Dear colleague,

Your inspection plan for facet damage on InP laser dies draws a first sample of $n_1=50$ dies. A die counts as damaged if at least one of its facets is damaged. With no damaged die the lot is accepted, with two or more it is rejected, and with exactly one a second sample of $n_2=100$ dies is drawn. The lot is then accepted if the second sample is free of damage. Every die of a drawn sample is inspected.

The question is this: if one parameter or one rule of the plan is changed, does the mean number of inspected dies rise or fall, and by how much? I take five changes in turn, each first by reasoning and then by calculation.

\section*{The result to start from}

Let each die be damaged independently with probability $p$, and let $n_1\ge 2$. The one damaged die can sit at any of $n_1$ places in the first sample, so exactly one is found with probability
\begin{equation}
P_1(p)=n_1\,p\,(1-p)^{n_1-1}.
\end{equation}
The second sample adds $n_2$ dies with this probability and none otherwise. The average sample number (ASN) is therefore
\begin{equation}
A(p)=n_1+n_2\,n_1\,p\,(1-p)^{n_1-1}.
\end{equation}
I call the second term the second-sample load. Its dependence on $p$ follows from
\begin{equation}
\frac{dP_1}{dp}=n_1(1-p)^{n_1-2}\,(1-n_1p),
\end{equation}
which is positive below $p_0=1/n_1$ and negative between $p_0$ and 1. The ASN thus peaks at $p_0$, with the value
\begin{equation}
A^*=n_1+n_2\,g(n_1),\qquad g(n)=\left(1-\frac1n\right)^{n-1}.
\end{equation}
With $m=n-1$ one has $g=(1+1/m)^{-m}$. The derivative of $m\ln(1+1/m)$ is $\ln(1+1/m)-1/(m+1)$, which is positive because $\ln(1+x)>x/(1+x)$ for $x>0$. Hence $g$ decreases with $n$, towards the limit $1/\mathrm e$, and $n_1+n_2/\mathrm e$ lies below the peak value.

For your plan the peak is at $p_0=2$\,\%, with $A^*=87.2$ dies; the limiting form $n_1+n_2/\mathrm e$ gives 86.8.

For the reasoning below I use the limit of large $n_1$ at fixed $\lambda=n_1p$, the mean number of damaged dies in the first sample:
\begin{equation}
P_1\to\lambda\,\mathrm e^{-\lambda}.
\end{equation}
The calculations keep the full binomial expressions. The starting point is your plan at $p=p_0$, where $\lambda=1$.

\section*{Change 1: the damage fraction doubles or halves}

\textbf{Reasoning.} More damage turns some first samples with one damaged die into samples with several, and these lots are rejected at once. Less damage gives more first samples without damage, and these lots are accepted at once. Since we start at the peak, the ASN falls in both directions. Doubling takes $\lambda\mathrm e^{-\lambda}$ from $1/\mathrm e$ to $2/\mathrm e^2$, a loss of 9.7 dies. Halving takes it to $1/(2\sqrt{\mathrm e})$, a loss of 6.5 dies. Doubling therefore lowers the ASN more.

\textbf{Calculation.} The ratios of the new probability to the old one are
\begin{equation}
\frac{P_1(2p_0)}{P_1(p_0)}=2\left(1-\frac{1}{n_1-1}\right)^{n_1-1},\qquad
\frac{P_1(p_0/2)}{P_1(p_0)}=\frac12\left(1+\frac{1}{2(n_1-1)}\right)^{n_1-1}.
\end{equation}
They equal 0.728 and 0.822. The ASN falls by 10.1 dies to 77.1 on doubling, and by 6.6 dies to 80.6 on halving.

For a small relative drift $\varepsilon$ of $p$ about $p_0$ the first-order effect vanishes. The second derivative of $P_1$ at $p_0$ is $-n_1^2(1-1/n_1)^{n_1-2}$, so that to second order
\begin{equation}
A(p_0(1+\varepsilon))-A^*\simeq-\frac{n_1}{2(n_1-1)}\,n_2\,g(n_1)\,\varepsilon^2 .
\end{equation}
A drift of 10\,\% in either direction lowers the ASN by 0.19 dies in this order.

\section*{Change 2: the second sample is doubled}

\textbf{Reasoning.} Whether a second sample is drawn is settled by the first one. The probability of drawing it, and with it the position of the peak, cannot depend on $n_2$. The load is proportional to $n_2$, so doubling $n_2$ adds about $n_2/\mathrm e$, or 36.8 dies. The ASN itself does not double, because its first term stays as it was.

\textbf{Calculation.} The increase is
\begin{equation}
\Delta A=n_2\,g(n_1),
\end{equation}
which is 37.2 dies. The ASN rises to 124.3, an increase of 42.6\,\%.

\section*{Change 3: the first sample is doubled}

\textbf{Reasoning.} Two effects compete. Every lot now costs $n_1$ further dies. At unchanged $p=p_0$, however, the first sample contains two damaged dies on average instead of one, so fewer lots need a second sample. The probability drops from $1/\mathrm e$ to $2/\mathrm e^2$, as it did when $p$ was doubled. The net change is about
\begin{equation}
n_1-n_2\left(\frac1{\mathrm e}-\frac2{\mathrm e^2}\right),
\end{equation}
or 40.3 dies. It is positive for your plan, and it would turn negative for $n_2>n_1\mathrm e^2/(\mathrm e-2)$, which is 10.3 times $n_1$.

\textbf{Calculation.} With $2n_1$ dies the probability of exactly one damaged die at $p_0$ is $2(1-1/n_1)^{2n_1-1}$. Hence
\begin{equation}
\Delta A=n_1-n_2\,g(n_1)\left[1-2\left(1-\frac1{n_1}\right)^{n_1}\right].
\end{equation}
The bracket is positive, since $(1-1/n_1)^{n_1}<1/\mathrm e<1/2$. The ASN rises by 39.9 dies to 127.1. The sign would change at a second sample of 495 dies.

The peak has meanwhile moved to $p_0/2$, so $p_0$ is no longer the worst case. The new peak value is $2n_1+n_2\,g(2n_1)$, or 137.0 dies. Compared with the old peak, the saving is $n_2[g(n_1)-g(2n_1)]$, which is 0.19 dies against the $n_1$ dies added.

\section*{Change 4: the second sample stops at its first damaged die}

\textbf{Reasoning.} One damaged die in the second sample already decides for rejection, so stopping there leaves the verdict on every lot unchanged. The ASN can then fall but not rise. The more damage there is, the earlier the inspection stops. The mean length of the second inspection thus decreases with $p$, while $P_1$ has zero slope at $p_0$ and falls beyond it. Their product must peak below $p_0$.

For the size, put $r=n_2/n_1$. In the limit of large samples at fixed $r$, the load becomes $n_1\mathrm e^{-\lambda}(1-\mathrm e^{-r\lambda})$, which peaks at $\lambda=\ln(1+r)/r$. This gives a peak at $\lambda=0.549$ with an ASN of 69.2 dies.

\textbf{Calculation.} Write $q=1-p$. Die number $k+1$ of the second sample is inspected if the $k$ dies before it are undamaged, so the mean length is
\begin{equation}
L(p)=\sum_{k=0}^{n_2-1}q^k=\frac{1-q^{n_2}}{p}.
\end{equation}
Multiplication by $P_1$ cancels the factor $p$:
\begin{equation}
A_{\mathrm s}(p)=n_1+n_1\left(q^{n_1-1}-q^{n_1+n_2-1}\right).
\end{equation}
Setting the derivative with respect to $q$ to zero gives
\begin{equation}
q_{\mathrm s}=\left(\frac{n_1-1}{n_1+n_2-1}\right)^{1/n_2},\qquad
A_{\mathrm s}^*=n_1+\frac{n_1n_2}{n_1+n_2-1}\,q_{\mathrm s}^{\,n_1-1}.
\end{equation}
The derivative is positive below $q_{\mathrm s}$ and negative above it, so this is the maximum. It lies at $p=1.11$\,\% with 69.5 dies. At the old damage fraction $p_0$ the ASN drops from 87.2 to 66.1 dies.

\section*{Change 5: a second sample also after two damaged dies}

Here rejection after the first sample requires three or more damaged dies, and the second sample is again inspected in full.

\textbf{Reasoning.} More outcomes of the first sample now lead to a second one, so the ASN rises at every $p$ between 0 and 1. The probability of exactly two damaged dies peaks at $2/n_1$. Below $1/n_1$ both contributions grow with $p$, and above $2/n_1$ both shrink, so the new peak lies between these values. In the limit the probability of a second sample is $(\lambda+\lambda^2/2)\,\mathrm e^{-\lambda}$. Its derivative is $(1-\lambda^2/2)\,\mathrm e^{-\lambda}$, so the peak is at $\lambda=\sqrt2$, with an ASN of 108.7 dies.

\textbf{Calculation.} Let $n_1\ge3$ and let $P_2$ be the probability of exactly two damaged dies. In the derivative of the sum the middle terms cancel:
\begin{equation}
\frac{d(P_1+P_2)}{dp}=n_1(1-p)^{n_1-3}\left[(1-p)^2-\frac{(n_1-1)(n_1-2)}2\,p^2\right].
\end{equation}
The bracket changes sign once, from positive to negative, at
\begin{equation}
p_{\mathrm w}=\left[1+\sqrt{\frac{(n_1-1)(n_1-2)}2}\,\right]^{-1}.
\end{equation}
This is 2.83\,\%, and the peak ASN is 109.4 dies. At the old $p_0$ one finds $P_2=g(n_1)/2$, so the load there grows by half and the ASN rises to 105.7 dies.

\section*{The four changed plans side by side}

\begin{center}
\begin{tabular}{lccc}
\hline
Plan & Peak at $p$ (\%) & ASN at $p_0$ & Peak ASN\\
\hline
Original & 2 & 87.2 & 87.2\\
$n_2$ doubled & 2 & 124.3 & 124.3\\
$n_1$ doubled & 1 & 127.1 & 137.0\\
Stop at first damaged die & 1.11 & 66.1 & 69.5\\
Second sample after 1 or 2 & 2.83 & 105.7 & 109.4\\
\hline
\end{tabular}
\end{center}

Here $p_0$ is the peak position of the original plan in every row. Of the four changes, stopping at the first damaged die is the one that lowers the peak inspection load, and it does so without altering a single accept or reject decision.

Does each change raise or lower the ASN at other damage fractions as it does at $p_0$? The plot shows the ASN against $p$ for your plan with $n_1=50$ and $n_2=100$ and for the four changed plans. Over the plotted range above $p=0$, stopping at the first damaged die always keeps the ASN below that of the original plan and the other three changes always raise it, but the order among those three changes with $p$.

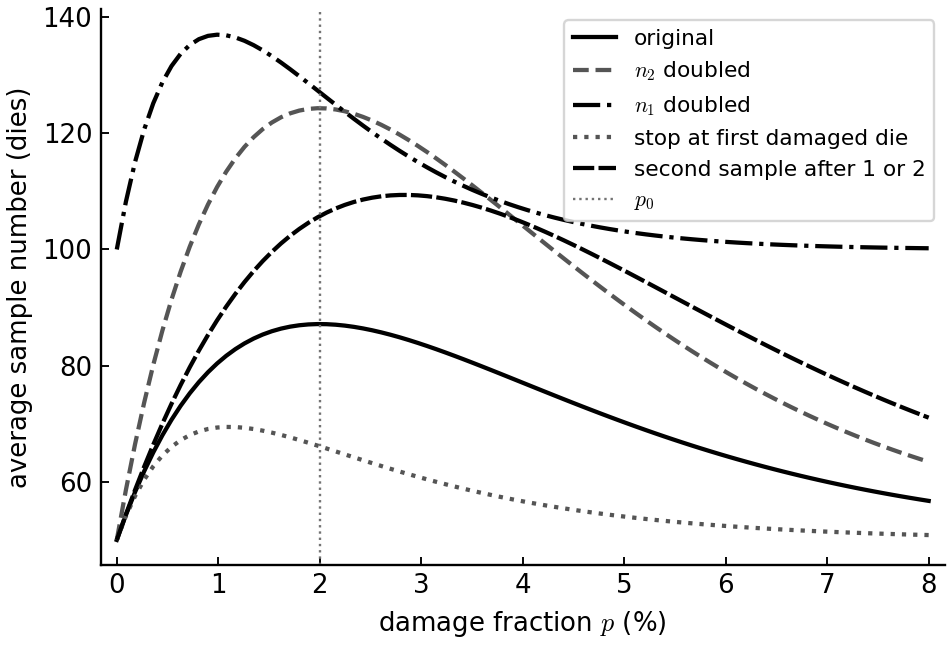

